Surface area blocked by silicon carbide islands formed from a carbon dose

1. Premises and notation

A silicon surface carries a carbon dose Q, counted in atoms per area. A bake before epitaxy collects this carbon into silicon carbide islands. Wanted: the fraction θ of the starting interface that the islands block.

P1. The surface is the plane z = 0 and stays plane. Quantities per area refer to this plane and are averages over a region holding many islands.

P2. All the carbon ends in the islands. None desorbs, dissolves in the substrate or stays between islands. The substrate supplies the silicon.

P3. The carbide is stoichiometric SiC with a uniform number density n_C of carbon atoms, half its total atom density. It is treated as a continuum with a sharp boundary, which presupposes many carbon atoms per island.

P4. There are N islands per area. They are equal hemispheres of radius r, with their flat faces in the plane z = 0.

P5. The islands do not overlap.

P6. A point of the plane is blocked if carbide covers it when growth starts. The rest of the plane is open silicon.

N and n_C are assumed parameters of the model. Given P1–P6, the temperature and duration of the bake act through the value of N. The symbol θ₀ denotes the blocked fraction under all six premises. Sections 5 to 7 relax, one at a time, the hemispherical shape, the equal sizes and the absence of overlap.

2. Carbon balance and island radius

By P2 and P3 the carbide volume per area is

t = Q/n_C.   (1)

This is a length: the thickness the carbide would have if spread into a uniform film.

Cut one hemisphere at height z. By Pythagoras the section is a disc of area π(r² − z²). Summing the slices gives the island volume

v = ∫₀^r π(r² − z²) dz = π(r³ − r³/3) = (2π/3) r³.

By P5 no carbide belongs to two islands, so the volumes add and Nv = t. Multiplying by n_C gives the carbon balance

Q = N n_C (2π/3) r³.   (2)

Solve for the positive root:

r = [3Q/(2π N n_C)]^(1/3).   (3)

Dose and island density enter (3) through their ratio m = Q/N, the number of carbon atoms in one island. P3 requires m ≫ 1.

3. Blocked fraction

By P6 each island blocks its footprint, a disc of area πr². By P5 the footprints add, so θ₀ = πNr². Insert (3):

θ₀ = πN [3Q/(2π N n_C)]^(2/3).

Collect the powers. For N: N·N^(−2/3) = N^(1/3). For the constants: π·(3/2π)^(2/3), with 3/2π meaning 3/(2π), equals [π³·9/(4π²)]^(1/3) = (9π/4)^(1/3). Hence

θ₀ = πNr² = (9π/4)^(1/3) N^(1/3) (Q/n_C)^(2/3).   (4)

The prefactor is 1.919. With (1), the same result reads

θ₀³ = (9π/4) N t².   (5)

N is an inverse area and t a length, so Nt² is a pure number. This one group fixes the blocked fraction.

A second form follows from (2). Write t = (πNr²)(2r/3), so that

θ₀ = t/(2r/3).   (6)

Here 2r/3 is the mean height of a hemisphere over its footprint. Covered area is volume divided by mean height: the same carbide piled higher covers less.

P5 restricts the range of (4). Centres must be at least 2r apart. On a square grid of pitch N^(−1/2) this means 4Nr² ≤ 1, that is θ₀ ≤ π/4. By Thue's theorem on the densest packing of equal discs, no arrangement satisfies P5 beyond θ₀ = π/(2√3).

4. Consequences

Take the logarithmic differential of (4) at fixed n_C:

d ln θ₀ = (1/3) d ln N + (2/3) d ln Q.   (7)

(a) Fixed island density. The blocked fraction goes as Q^(2/3). Cutting the dose by a factor of 8 halves the radius and cuts θ₀ by a factor of 4.

(b) Fixed dose. The blocked fraction goes as N^(1/3). If the islands merge in groups of eight and regain hemispherical shape, r doubles and each footprint grows fourfold. With one eighth as many footprints, θ₀ is halved. Coarsening therefore opens silicon surface without removing carbon.

(c) Fixed island size. Now N = Q/m is proportional to Q, the two terms of (7) add, and θ₀ is proportional to Q. The exponent 2/3 in (a) thus belongs to the condition of fixed N.

(d) Allowed dose. Require θ₀ ≤ θ_max at given N. Since θ₀ rises with Q, the limit follows by solving (5) for t at θ₀ = θ_max and using (1):

Q_max = (2/3) n_C θ_max^(3/2)/(πN)^(1/2).   (8)

5. Other island shapes

Replace the hemispheres by equal spherical caps. Let φ be the contact angle, measured through the carbide, with 0 < φ ≤ π/2. A cap cut from a sphere of radius R has footprint radius b = R sin φ and height h = R(1 − cos φ). Its aspect ratio is

τ = h/b = (1 − cos φ)/sin φ = tan(φ/2).

At depth s below the apex the section has squared radius R² − (R − s)² = 2Rs − s². Therefore

v = ∫₀^h π(2Rs − s²) ds = πh²(R − h/3).

At s = h the squared radius is b², so R = (b² + h²)/(2h). Substitute:

v = (π/6) h(3b² + h²) = (2π/3) b³ g, with g = τ(3 + τ²)/4.

The balance Nv = t is now (2) with r³ replaced by g b³. Thus b = r g^(−1/3), with r from (3), and the blocked fraction πNb² is

θ_cap = θ₀ g^(−2/3).   (9)

For the hemisphere τ = 1 and g = 1, which returns (4). Since dg/dτ = 3(1 + τ²)/4 is positive, g < 1 for φ < π/2. Flatter caps block more area than hemispheres of the same volume. At fixed φ the factor g is a constant, so the exponents 1/3 and 2/3 are unchanged.

6. Unequal islands

Return to hemispheres without overlap, but let their volumes v vary. Angle brackets denote the average over islands. The carbon balance is N⟨v⟩ = t.

A hemisphere of volume v has footprint π[3v/(2π)]^(2/3). The footprints add, giving

θ_dist = πN [3/(2π)]^(2/3) ⟨v^(2/3)⟩.

Equal islands with the same N and Q each have volume ⟨v⟩, so θ₀ is this expression with ⟨v⟩^(2/3) in place of ⟨v^(2/3)⟩. Divide:

θ_dist/θ₀ = ⟨v^(2/3)⟩/⟨v⟩^(2/3) ≤ 1.   (10)

The inequality is Jensen's, applied to the strictly concave function v^(2/3). Equality holds when all volumes are equal. Equation (4) is therefore an upper bound for non-overlapping hemispheres of given N and Q.

For an assumed exponential distribution of volumes, w = v/⟨v⟩ has probability density e^(−w), and

θ_dist/θ₀ = ∫₀^∞ w^(2/3) e^(−w) dw = Γ(5/3) = 0.903.   (11)

7. Random positions and overlap

Drop P5. Let the centres form a Poisson process of density N, so that a region of area A holds no centre with probability exp(−NA). Put a hemisphere of common radius ρ on each centre, and let the carbide be the union of these hemispheres. Shared volume counts once, so ρ must be found afresh from the carbon balance. Define x = πNρ².

A point of the plane is open if no centre lies within distance ρ of it. Hence

θ_P = 1 − e^(−x).   (12)

A point at height z < ρ lies in carbide if some centre is within lateral distance (ρ² − z²)^(1/2). The probability of this is 1 − exp[−πN(ρ² − z²)]. Its integral over height is the carbide volume per area. With u = z/ρ,

t = ρ J(x), where J(x) = ∫₀¹ [1 − exp(−x(1 − u²))] du.

Multiply by (πN)^(1/2). On the right, (πN)^(1/2) ρ = x^(1/2). On the left, (5) gives (πN)^(1/2) t = (2/3) θ₀^(3/2). The balance becomes

(2/3) θ₀^(3/2) = x^(1/2) J(x).   (13)

The right side rises continuously and strictly from zero without bound, so each θ₀ has one root x. Equations (12) and (13) then give θ_P.

For small x expand the exponential in J. The integrals needed are ∫₀¹ (1 − u²) du = 2/3 and ∫₀¹ (1 − u²)² du = 8/15. They give

J = (2/3)x − (4/15)x² + O(x³) = (2/3) x [1 − (2/5)x + O(x²)].

Insert this in (13), cancel 2/3 and raise to the power 2/3:

θ₀ = x − (4/15)x² + O(x³).

Invert: x = θ₀ + (4/15)θ₀² + O(θ₀³). Finally (12) gives θ_P = x − x²/2 + O(x³), so

θ_P = θ₀ − (7/30)θ₀² + O(θ₀³).   (14)

The coefficient is 4/15 − 1/2. The positive part comes from the larger radius needed to hold the carbon, the negative part from shared footprint. To leading order, overlap lowers the blocked fraction by the relative amount 7θ₀/30.

8. Numerical illustration

Take a dose Q = 10¹³ cm⁻², fully collected into islands after a bake at 850 °C. Assume a model carbide with n_C = 5 × 10²² cm⁻³, and assume that this bake leaves N = 10¹⁰ islands per cm². The results below are those of this model.

Equivalent film thickness, from (1): t = 2 pm.
Carbon atoms per island: m = 1000, in keeping with P3.
Island volume: v = 20 nm³.
Island radius, from (3): r = 2.12 nm.
Pitch of a square grid of this density: 100 nm, larger than 2r, so P5 can be met.
Blocked fraction, from (4): θ₀ = 0.141 %.

Relax the premises one at a time, at the same Q and N:

• Caps with an assumed contact angle of 45° have g = 0.328, and (9) gives a blocked fraction of 0.297 %.
• Exponentially distributed volumes give, by (11), 0.128 %.
• Random positions, with (13) solved numerically, lower θ₀ by a relative amount of 3.3 × 10⁻⁴. The leading term of (14) gives 3.3 × 10⁻⁴. This is the smallest of the three changes.

To hold θ₀ at or below a chosen limit of 0.1 % with the same N, (8) requires a dose of at most 5.95 × 10¹² cm⁻². At the full dose of 10¹³ cm⁻², the equal hemispheres of radius 2.12 nm exceed that limit: they block 0.141 % of the starting interface and leave 99.86 % open.

The dose Q is varied in the figure at fixed n_C and N = 10¹⁰ cm⁻², and on logarithmic axes the blocked fraction is a straight line of slope 2/3, which for equal hemispheres crosses the limit of 0.1 % at Q_max. Caps with a contact angle of 45° shift the line up by a factor of 2.10, and exponentially distributed volumes shift it down to 0.903 θ₀, without changing the slope. The lowest line shows equal hemispheres coarsened to the density N/8, which halves θ₀ at every dose.

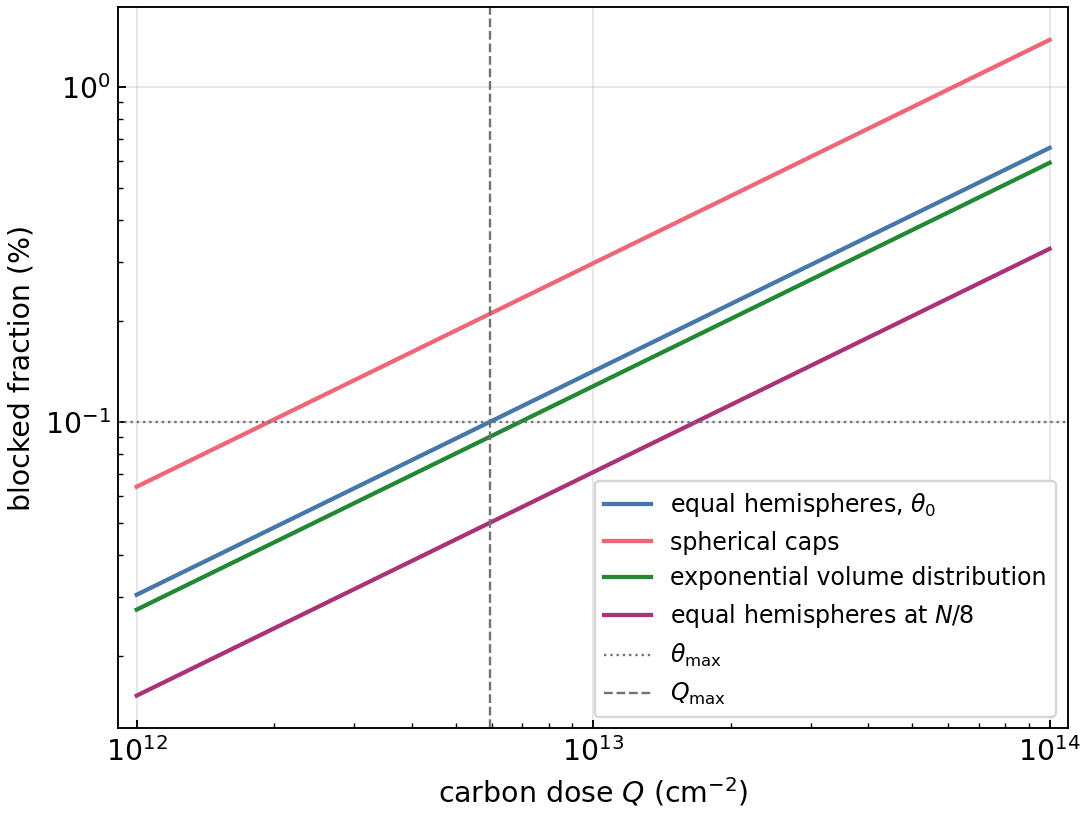

